Dear colleague,

On a bond between two edge-sharing octahedra, spin-orbit coupling and Hund's coupling together produce an exchange that acts on one spin component, the one normal to the bond plaquette. Here is the derivation for an idealised model of $\beta$-Li$_2$IrO$_3$.

## Premises and conventions

1. With Li$^+$ and O$^{2-}$, the formal charge of iridium is $+4$, which leaves five $d$ electrons. I place them in the $t_{2g}$ shell, which holds six. Each site then carries one hole.
2. The octahedra are regular and share one set of cubic axes $x,y,z$. Each Ir–O–Ir angle is a right angle.
3. Holes move between iridium sites through oxygen $p$ orbitals. Direct $d$–$d$ overlap, the $e_g$ shell and states with two holes on the ligands are left out.
4. Let $t$ be the ligand-mediated hopping, $U$ the Coulomb repulsion of two holes in one orbital, $J_H>0$ Hund's coupling and $\lambda>0$ the spin-orbit constant. I assume $U>3J_H$ and
$$t\ll U-3J_H,\qquad \frac{t^2}{U-3J_H}\ll\lambda\ll U-3J_H .$$
The result is the leading term in these ratios, so $\lambda$ is dropped from the energies of the charge-excited states.

The orbitals are named by the missing axis: $|x\rangle=d_{yz}$, $|y\rangle=d_{zx}$, $|z\rangle=d_{xy}$. The Pauli matrices are $\sigma_a$, and the real spin is $\mathbf s=\boldsymbol\sigma/2$. Define an effective orbital momentum by
$$l_a|b\rangle=i\sum_c\epsilon_{abc}|c\rangle .$$
Applying $L_z=-i(x\partial_y-y\partial_x)$ to $yz$ gives $-i\,xz$, whereas $l_z|x\rangle=+i|y\rangle$. With the cyclic permutations, this shows that the true orbital momentum projected on the shell is $\mathbf L=-\mathbf l$.

An electron therefore has the spin-orbit energy $\lambda\,\mathbf L\cdot\mathbf s=-\lambda\,\mathbf l\cdot\mathbf s$. Hole operators are defined by $h^\dagger_{a\uparrow}=d_{a\downarrow}$ and $h^\dagger_{a\downarrow}=-d_{a\uparrow}$. This exchange of creation and annihilation reverses the sign of a traceless one-body term that is even under time reversal, so a hole has
$$H_{SO}=+\lambda\,\mathbf l\cdot\mathbf s .$$

## Step 1: the ground doublet

Consider the map from a spin-½ state $|s\rangle$ to a one-hole state,
$$V|s\rangle=\frac1{\sqrt3}\sum_a|a\rangle\,\sigma_a|s\rangle .$$
It preserves norms because $\sum_a\sigma_a^2=3$. Using $\sum_{ab}\epsilon_{abc}\sigma_a\sigma_b=2i\sigma_c$,
$$\mathbf l\cdot\mathbf s\,V=\frac{1}{2\sqrt3}\sum_{abc}i\epsilon_{abc}|c\rangle\sigma_a\sigma_b=-V .$$
Since $\mathbf l\cdot\mathbf s=\tfrac12[j(j+1)-2-\tfrac34]$, the value $-1$ belongs to $j_{\rm eff}=1/2$, and $j_{\rm eff}=3/2$ has the value $+1/2$. The doublet lies at $-\lambda$ and the quartet at $+\lambda/2$, so $V$ spans the ground states of a hole.

The combination $\sum_a|a\rangle\sigma_a$ is a scalar product of two vectors. A joint rotation of orbital and spin thus acts on $V|s\rangle$ as an ordinary rotation acts on $|s\rangle$:
$$(\mathbf l+\mathbf s)V=V\,\frac{\boldsymbol\sigma}{2}.$$
The pseudospin $\mathbf S=\boldsymbol\sigma/2$ acting on $|s\rangle$ is therefore the total effective angular momentum in the doublet.

## Step 2: hopping through the two ligands

Take a bond whose plaquette lies in the $xy$ plane. Site $i$ is at the origin, site $j$ at $(d,d,0)$, and the two shared ligands are at $(d,0,0)$ and $(0,d,0)$.

Near a ligand displaced by $x_0$ along $x$, the function $xz$ behaves as $x_0z$. It overlaps with $p_z$, with the sign of $x_0$. Likewise $yz$ overlaps with $p_z$ on a ligand displaced along $y$. There are two paths:

- through $(d,0,0)$: $d_{zx}$ on $i$, $p_z$, $d_{yz}$ on $j$, with overlaps $+t_{pd}$ and $-t_{pd}$;
- through $(0,d,0)$: $d_{yz}$ on $i$, $p_z$, $d_{zx}$ on $j$, again with $+t_{pd}$ and $-t_{pd}$.

The orbital $d_{xy}$ has no path. On the first ligand it reaches $p_y$ from $i$ but $p_x$ from $j$, and on the second ligand the roles are exchanged.

Let a hole on a ligand cost $\Delta\gg t_{pd}$. Second-order elimination of the ligand gives each path the amplitude
$$-\frac{(t_{pd})(-t_{pd})}{\Delta}=\frac{t_{pd}^2}{\Delta}\equiv t .$$
The accompanying on-site shift is equal for the three orbitals of a regular octahedron and drops out. The hopping is
$$H_t=t\sum_{ab\sigma}T_{ab}\,h^\dagger_{ia\sigma}h_{jb\sigma}+{\rm h.c.},\qquad T=|x\rangle\langle y|+|y\rangle\langle x| .$$

Between two ground doublets its amplitude is
$$t\,V^\dagger TV=\frac t3(\sigma_x\sigma_y+\sigma_y\sigma_x)=0 .$$
The two terms are the two ligand paths, and they cancel. A transferred hole thus arrives entirely in the $j_{\rm eff}=3/2$ quartet, in the state
$$TV|s\rangle=\frac1{\sqrt3}\left(|x\rangle\sigma_y+|y\rangle\sigma_x\right)|s\rangle ,$$
whose squared norm is $2/3$.

## Step 3: energies of two holes on one site

I use the rotationally invariant $t_{2g}$ interaction. Two holes in one orbital cost $U$, two in different orbitals have the direct repulsion $U-2J_H$, and both orbital exchange and pair hopping have strength $J_H$. The change from electrons to holes adds terms linear in the total hole number, which is fixed.

Label the two holes 1 and 2. Let $\Pi_o$ swap their orbitals and let $|D\rangle=\sum_a|aa\rangle$, with $\langle D|D\rangle=3$. Then
$$H_C=U-2J_H+J_H\left(\Pi_o+|D\rangle\langle D|\right).$$
For two holes in one orbital the diagonal element is $U-2J_H+J_H+J_H=U$, as required. Antisymmetry of the full state ties the orbital symmetry to the spin:

| orbital part | spin part | energy |
|---|---|---|
| antisymmetric | triplet | $U-3J_H$ |
| symmetric, orthogonal to $\lvert D\rangle$ | singlet | $U-J_H$ |
| $\lvert D\rangle$ | singlet | $U+2J_H$ |

## Step 4: second-order exchange

Let a hole go from $i$ to $j$. Before antisymmetrisation, the two holes on $j$ are described by
$$M=TV\otimes V=\frac13\sum_{cb}|cb\rangle\,\kappa_c\otimes\sigma_b,\qquad \kappa_x=\sigma_y,\ \kappa_y=\sigma_x,\ \kappa_z=0 .$$
The first factor belongs to the transferred hole and the second to the resident one. With the antisymmetriser $\mathcal A=(1-\Pi)/2$, where $\Pi$ swaps both orbital and spin labels, the fermion state created from $|ss'\rangle$ is $\sqrt2\,\mathcal A M|ss'\rangle$, times the amplitude $t$.

Second-order perturbation theory therefore gives $-2t^2M^\dagger\mathcal A H_C^{-1}M$ for this direction. The opposite direction gives the same operator with the sites exchanged. The result below is symmetric under that exchange, so the two directions add to
$$H_{ij}=-4t^2M^\dagger\mathcal A H_C^{-1}M .$$

Two weights are needed: $W_t$ for the spin-triplet part of $M^\dagger\mathcal AM$ and $W_s$ for its spin-singlet part.

**Their sum.** From the definition of $\mathcal A$,
$$W_t+W_s=\frac12\left(M^\dagger M-M^\dagger\Pi M\right).$$
The first term contains $M^\dagger M=2/3$. The second contains the factor $V^\dagger TV$, which is zero. Hence
$$W_t+W_s=\frac13 .$$
If $J_H=0$, all denominators equal $U$ and $H_{ij}=-4t^2/(3U)$ is a constant. To second order in $t$, there is then no exchange on the bond.

**The singlet weight.** Let $\langle0|$ be the spin singlet. It obeys $\langle0|\sigma_b^{(2)}=-\langle0|\sigma_b^{(1)}$, so
$$\langle0|\kappa_c^{(1)}\sigma_b^{(2)}=-\langle0|(\sigma_b\kappa_c)^{(1)} .$$
Define the orbitally symmetrised row
$$r_{cb}=\tfrac12\langle0|\left(\kappa_c^{(1)}\sigma_b^{(2)}+\kappa_b^{(1)}\sigma_c^{(2)}\right).$$
Products of Pauli matrices give, with all matrices on the right acting on hole 1,
$$r_{xx}=-i\langle0|\sigma_z,\quad r_{yy}=+i\langle0|\sigma_z,\quad r_{zz}=0,$$
$$r_{xy}=r_{yx}=-\langle0|,\quad r_{xz}=r_{zx}=\tfrac i2\langle0|\sigma_x,\quad r_{yz}=r_{zy}=-\tfrac i2\langle0|\sigma_y .$$

The sum $r_{xx}+r_{yy}+r_{zz}$ vanishes, so the state $|D\rangle$ is not reached and the energy $U+2J_H$ drops out. The whole singlet weight has energy $U-J_H$.

Write $P_0=|0\rangle\langle0|$ and $P_a=\sigma_a^{(1)}P_0\sigma_a^{(1)}$. Then
$$W_s=\frac19\sum_{cb}r_{cb}^\dagger r_{cb}=\frac19\left[2P_0+2P_z+\tfrac12P_x+\tfrac12P_y\right].$$
With $Z=\sigma_z^{(1)}\sigma_z^{(2)}$, the identity $P_0=\tfrac14(1-\boldsymbol\sigma^{(1)}\cdot\boldsymbol\sigma^{(2)})$ holds. Conjugation by $\sigma_a^{(1)}$ reverses the sign of the other two components of $\boldsymbol\sigma^{(1)}$, so
$$P_0+P_z=\tfrac12(1-Z),\qquad P_x+P_y=\tfrac12(1+Z).$$
Therefore
$$W_s=\frac5{36}-\frac Z{12},\qquad W_t=\frac13-W_s=\frac7{36}+\frac Z{12}.$$

The $x$ and $y$ components have cancelled. The triplet weight is larger when the pseudospins are parallel along $z$, and the triplet has the lower energy. This fixes a ferromagnetic sign.

## Step 5: the Kitaev term

Insert the two energies:
$$H_{ij}=-4t^2\left[\frac{W_t}{U-3J_H}+\frac{W_s}{U-J_H}\right].$$
Since $Z=4S_i^zS_j^z$, this is
$$H_{ij}=C+K\,S_i^zS_j^z,$$
$$C=-\frac{t^2}9\left[\frac7{U-3J_H}+\frac5{U-J_H}\right],$$
$$K=-\frac{4t^2}{3}\left[\frac1{U-3J_H}-\frac1{U-J_H}\right]=-\frac{8t^2J_H}{3(U-3J_H)(U-J_H)} .$$
There is no term proportional to $\mathbf S_i\cdot\mathbf S_j$ under the stated premises. To first order in $J_H/U$,
$$K\simeq-\frac{8t^2J_H}{3U^2}.$$

## Step 6: the hyperhoneycomb lattice

In the idealised lattice each site has three edge-sharing neighbours, one for each plaquette normal $\gamma=x,y,z$. A cyclic permutation of the axes leaves $V$, $\mathbf l\cdot\mathbf s$ and $H_C$ unchanged and turns the $z$ bond into the other two.

A plaquette with a given normal can hold the bond along either diagonal. For site $j$ at $(d,-d,0)$, the ligands are at $(d,0,0)$ and $(0,-d,0)$. The two overlaps in each path then have equal signs, so both paths change from $t$ to $-t$. Their relative sign is unchanged, and $K$ contains $t^2$. Both diagonals therefore have the same exchange:
$$H=\sum_{\gamma}\sum_{\langle ij\rangle_\gamma}K\,S_i^\gamma S_j^\gamma+\text{constant}.$$

For $N$ sites there are $N/2$ bonds of each type. In a product state with all pseudospins along a unit vector $\mathbf n$, each bond contributes $Kn_\gamma^2/4$. The exchange energy per site is
$$\frac EN=\frac K8(n_x^2+n_y^2+n_z^2)=\frac K8 .$$
Each bond selects an axis, but the energy of this uniform state does not depend on its direction.

## Numerical illustration: a model of $\beta$-Li$_2$IrO$_3$

I take the assumed parameters $t$ = 0.25 eV, $U$ = 2 eV, $J_H$ = 0.3 eV and $\lambda$ = 0.4 eV. The numbers below belong to this model and are not measured properties of the compound.

The two charge-excitation energies are $U-3J_H$ = 1.10 eV and $U-J_H$ = 1.70 eV. The ratios treated as small are

- $t/(U-3J_H)$ = 0.227,
- $t^2/[\lambda(U-3J_H)]$ = 0.142,
- $\lambda/(U-3J_H)$ = 0.364.

The formula with both denominators gives $K$ = −26.7 meV. Its first-order form in $J_H/U$ gives −12.5 meV, so keeping the denominators multiplies the exchange by 2.14.

The plot below shows $K$ from both formulas as a function of $J_H$, with $t$ = 0.25 eV and $U$ = 2 eV held fixed. The curves start from zero with the same slope, but the one with both denominators bends down to more negative values as $J_H$ grows. At the model value of $J_H$, marked by the vertical line, they are already well apart.

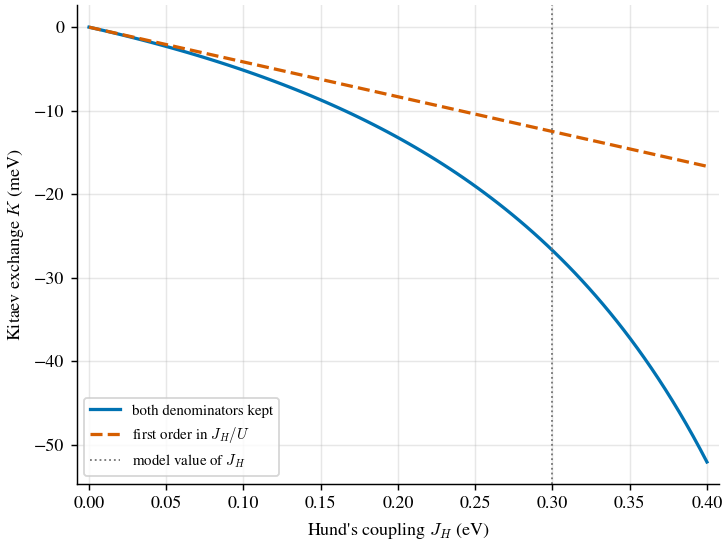

On a single $z$ bond, the two states with parallel pseudospins along $z$ lie below the two antiparallel states by $|K|/2$ = 13.4 meV. On the hyperhoneycomb lattice, the uniform product state has an exchange energy of −3.34 meV per iridium site, measured from the constant term.